# A J = 1 pair in solid ortho-D₂: what if the pair axis is not at rest?

Two para-D₂ molecules with $J=1$ sit next to each other in a crystal of ortho-D₂ with $J=0$. Their electric quadrupoles couple, and the nine rotational states of the pair split. The usual level formula contains one separation $R$, as if both centres were nailed down. This guide finds where that assumption enters, removes it, and derives the first correction. At each **Pause**, cover the lines below and commit to an answer.

## Conventions and premises

- $Q=\int\rho\,\tfrac12(3z^2-r^2)\,dV$ is the molecular quadrupole moment along the molecular axis.
- $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ are functions of a direction, so that $C_{l0}=P_l(\cos\theta)$.
- Both molecules keep $J=1$. The quadrupole coupling is the one anisotropic interaction in the model, and it is treated to first order.
- $F$ is the total rotational angular momentum of the pair, and $M$ its component along the mean pair axis $z$.

A host molecule with $J=0$ has $\langle C_{2m}\rangle=0$, so it exerts no first-order quadrupole coupling on the pair.

## Step 1. The levels at fixed separation

For a separation vector $\mathbf R'$ with length $R'$ and direction $\hat{\mathbf R}'$, the interaction is

$$V(\mathbf R')=\frac{\sqrt{70}\,Q^2}{4\pi\varepsilon_0}\sum_{m=-4}^{4}\frac{C_{4m}^*(\hat{\mathbf R}')}{R'^5}\,T_{4m}.$$

Here $T_{4m}$ couples $C_{2\mu}$ of molecule 1 and $C_{2,m-\mu}$ of molecule 2 to rank 4 with Clebsch-Gordan coefficients. Now fix $\mathbf R'=R\hat{\mathbf z}$. Then $C_{4m}=\delta_{m0}$, and

$$V=\frac{Q^2}{4\pi\varepsilon_0R^5}\sum_{\mu=-2}^{2}k_\mu\,C_{2\mu}(1)\,C_{2,-\mu}(2),\qquad k_0=6,\;k_{\pm1}=4,\;k_{\pm2}=1.$$

**Pause.** Two $J=1$ molecules give $F=0,1,2$. Which of these can a rank-4 tensor shift?

A matrix element between $F$ and $F'$ requires $F+F'\ge4$. That leaves $F=F'=2$. The four states with $F=0$ and $F=1$ stay at zero.

The five $F=2$ energies follow from $\langle C_{20}\rangle=\tfrac25$ for $m_J=0$ and $-\tfrac15$ for $m_J=\pm1$:

1. For $M=\pm2$ both molecules have the same $m_J=\pm1$. The energy is $6\cdot\tfrac1{25}$ in units of $Q^2/(4\pi\varepsilon_0R^5)$. Call it $\Gamma$:
$$\Gamma=\frac{6}{25}\,\frac{Q^2}{4\pi\varepsilon_0R^5}.$$
2. For $M=1$ the product states $|1,0\rangle$ and $|0,1\rangle$ each have the diagonal element $6\cdot\tfrac25\cdot(-\tfrac15)=-\tfrac{12}{25}$, which is $-2\Gamma$. Their difference is the $F=1$ state, whose energy is zero, so the off-diagonal element is also $-2\Gamma$. Their sum is the $F=2$ state, with energy $-4\Gamma$. The same holds for $M=-1$.
3. A tensor of nonzero rank has zero trace within $F=2$. Hence the $M=0$ energy is $-(2\cdot1-2\cdot4)\Gamma=+6\Gamma$.

**Where did the assumption enter?** It entered when $\mathbf R'$ was replaced by $R\hat{\mathbf z}$. This single replacement fixed two things: the length in $R'^{-5}$ and the direction in $C_{4m}$.

## Step 2. Let the centres move

Write $\mathbf R'=R\hat{\mathbf z}+\mathbf u$, where $\mathbf u$ is the displacement of one molecule relative to the other. Take $R\hat{\mathbf z}$ as the mean separation vector, so $\langle\mathbf u\rangle=0$. The lattice is in its ground state, which is taken to be independent of the molecular orientations. To first order in $V$, the pair then feels $V$ averaged over the distribution of $\mathbf u$.

Let this distribution be symmetric about $z$ and confined to $|\mathbf u|<R$. Its variances are

$$\langle u_z^2\rangle=\sigma_L^2,\qquad \langle u_x^2\rangle=\langle u_y^2\rangle=\sigma_T^2.$$

**Pause.** Does the averaged interaction still give the ratios $6:1:-4$?

Yes. Each $C_{4m}^*$ carries a phase $e^{-im\phi}$, which averages to zero about the axis unless $m=0$. The remaining operator is the old $T_{40}$. Every level is multiplied by the same factor:

$$\Gamma\;\to\;S\,\Gamma,\qquad S=R^5\left\langle\frac{P_4(\cos\theta')}{R'^5}\right\rangle,$$

where $\theta'$ is the angle between $\mathbf R'$ and $z$. The states with $F=0$ and $F=1$ remain at zero.

## Step 3. Predict the sign, then test the prediction

**Pause.** The function $R^{-5}$ is convex. Close approaches raise it more than equal retreats lower it. Does motion therefore strengthen the coupling?

Start with the length alone. To second order,

$$R'\approx R+u_z+\frac{u_x^2+u_y^2}{2R},$$

and therefore

$$R^5\langle R'^{-5}\rangle\approx1+\frac{15\sigma_L^2-5\sigma_T^2}{R^2}.$$

Convexity supplies the first term. The second arises because sideways motion lengthens the separation.

Now include the direction. For a small tilt, $P_4(\cos\theta')\approx1-5\theta'^2$, and $\langle\theta'^2\rangle\approx2\sigma_T^2/R^2$. The tilt contributes $-10\sigma_T^2/R^2$. A product of the length change and the tilt change is of third order or higher. The two second-order contributions add:

$$\boxed{\,S\approx1+\frac{15(\sigma_L^2-\sigma_T^2)}{R^2}\,}$$

The sign is not set by convexity. It is set by the difference between motion along the pair axis and motion across it.

## Step 4. Why equal widths cancel

**Pause.** For $\sigma_L=\sigma_T$ the correction vanishes. Is this an accident of second order?

Look at the function being averaged, $f(\mathbf R')=P_4(\cos\theta')/R'^5$. It has the form $P_l/R'^{\,l+1}$ with $l=4$, so it solves Laplace's equation away from the origin. The mean of such a function over a sphere that neither encloses nor touches the origin equals its value at the centre. A spherically symmetric distribution within $|\mathbf u|<R$ is a mixture of such spheres. Hence $S=1$ for it, to every order.

Laplace's equation also gives the boxed formula in two lines. On the axis $f=z^{-5}$, so $\partial_z^2f=30/R^7$. The two transverse second derivatives are equal and must cancel this, so each is $-15/R^7$. Then

$$\langle f\rangle-f\approx\tfrac12\left(\sigma_L^2\,\frac{30}{R^7}-2\sigma_T^2\,\frac{15}{R^7}\right)=\frac{15(\sigma_L^2-\sigma_T^2)}{R^7}.$$

**Pause.** Suppose each molecule alone has the same variance $s^2$ in every direction. Can $\sigma_L$ and $\sigma_T$ still differ?

They can, through correlations between the two molecules. Let $\kappa_L$ and $\kappa_T$ be the mean products of their displacements along $z$ and along one transverse axis. The relative variances are $\sigma_L^2=2s^2-2\kappa_L$ and $\sigma_T^2=2s^2-2\kappa_T$, so

$$S-1\approx\frac{30(\kappa_T-\kappa_L)}{R^2}.$$

The single-molecule spread $s$ drops out. Under this premise the second-order correction comes from the anisotropy of the correlated motion. If the molecules move in step more strongly along their line than across it, the coupling weakens.

## Step 5. How large is it for the D₂ pair?

The following is a model of a neighbouring para-D₂ pair in solid ortho-D₂. All four parameters are assumed:

- mean separation $R$ = 3.6 Å
- quadrupole moment $Q$ = 0.5 $ea_0^2$
- longitudinal width $\sigma_L$ = 0.35 Å
- transverse width $\sigma_T$ = 0.40 Å

**Pause.** Estimate the sign of each contribution before reading on.

| Contribution to $S-1$ | Formula | Value in percent |
|---|---|---|
| Length | $(15\sigma_L^2-5\sigma_T^2)/R^2$ | 8.01 |
| Tilt | $-10\sigma_T^2/R^2$ | −12.3 |
| Sum | $15(\sigma_L^2-\sigma_T^2)/R^2$ | −4.34 |

Averaging $R'^{-5}$ alone would give the wrong sign for this model. The tilt outweighs the length contribution, and the coupling becomes weaker.

The plot below shows the two second-order contributions and their sum against the transverse width $\sigma_T$, with $R$ = 3.6 Å and $\sigma_L$ = 0.35 Å held fixed. The length contribution stays positive over the whole range shown, but the growing tilt contribution pulls the sum through zero at $\sigma_T=\sigma_L$.

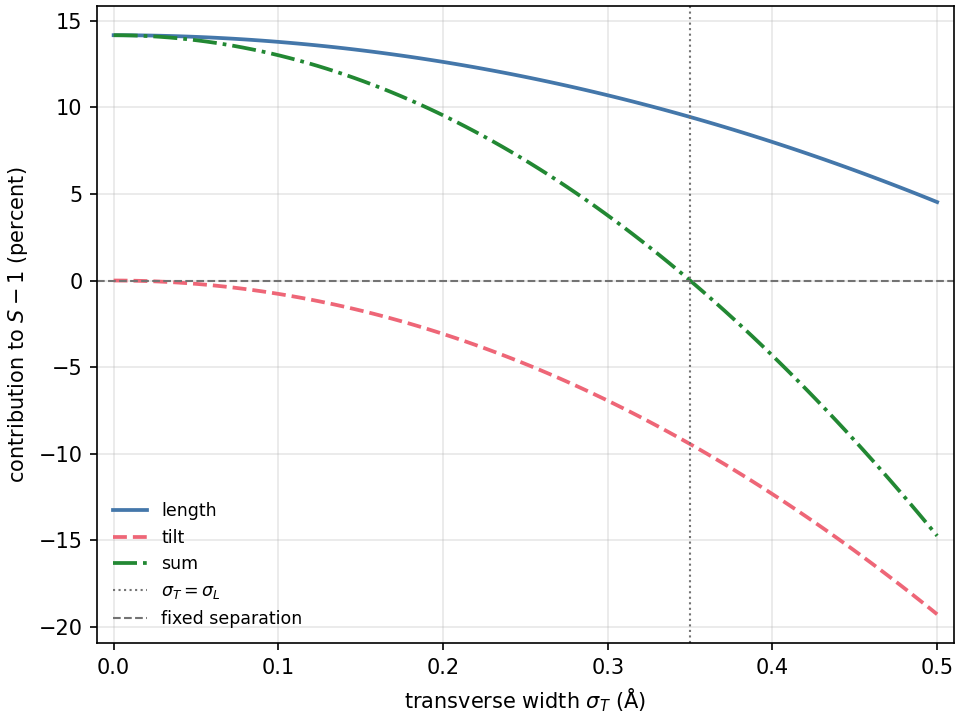

At fixed separation, $\Gamma/(hc)$ = 0.904 cm⁻¹. The levels, as wavenumbers, are:

| States | Number | Energy at fixed $R$ | Fixed $R$ (cm⁻¹) | Averaged, second order (cm⁻¹) |
|---|---|---|---|---|
| $F=2$, $M=0$ | 1 | $+6\Gamma$ | 5.42 | 5.19 |
| $F=2$, $M=\pm2$ | 2 | $+\Gamma$ | 0.904 | 0.864 |
| $F=0$ and $F=1$ | 4 | $0$ | 0 | 0 |
| $F=2$, $M=\pm1$ | 2 | $-4\Gamma$ | −3.61 | −3.46 |

The full splitting, $10\Gamma$ at fixed separation, changes by −0.392 cm⁻¹.

## Step 6. Check the next order

Let the third moments vanish and the fourth moments be those of a Gaussian with the same variances. The fourth-order Taylor term of $\langle f\rangle$ is then

$$\tfrac18\left[\sigma_L^2\partial_z^2+\sigma_T^2(\partial_x^2+\partial_y^2)\right]^2f.$$

**Pause.** How does Laplace's equation shorten this?

Replace $\partial_x^2+\partial_y^2$ by $-\partial_z^2$. The bracket becomes $(\sigma_L^2-\sigma_T^2)\partial_z^2$. With $\delta=(\sigma_L^2-\sigma_T^2)/R^2$ and $\partial_z^4z^{-5}=5\cdot6\cdot7\cdot8\,z^{-9}$,

$$S\approx1+15\,\delta+5\cdot6\cdot7\,\delta^2.$$

For the model parameters the last term is 0.18 percent, less than a tenth of the magnitude of the second-order term.

A direct sum tests the series. Along each axis, allow displacements $0$ and $\pm\sqrt3\,\sigma$ with weights $\tfrac23$, $\tfrac16$ and $\tfrac16$. These points have Gaussian moments through fifth order and stay within $|\mathbf u|<R$. Averaging $R^5f$ over all 27 combinations gives 0.9594, while the series gives 0.9584.

## Try it yourself

Exchange the two assumed widths, so that the motion along the axis is the larger one. What is $S$ through fourth order?

**Answer.** The difference $\delta$ changes sign and $\delta^2$ does not. The second-order term now strengthens the coupling, and the fourth-order term adds to it: $S$ = 1.045.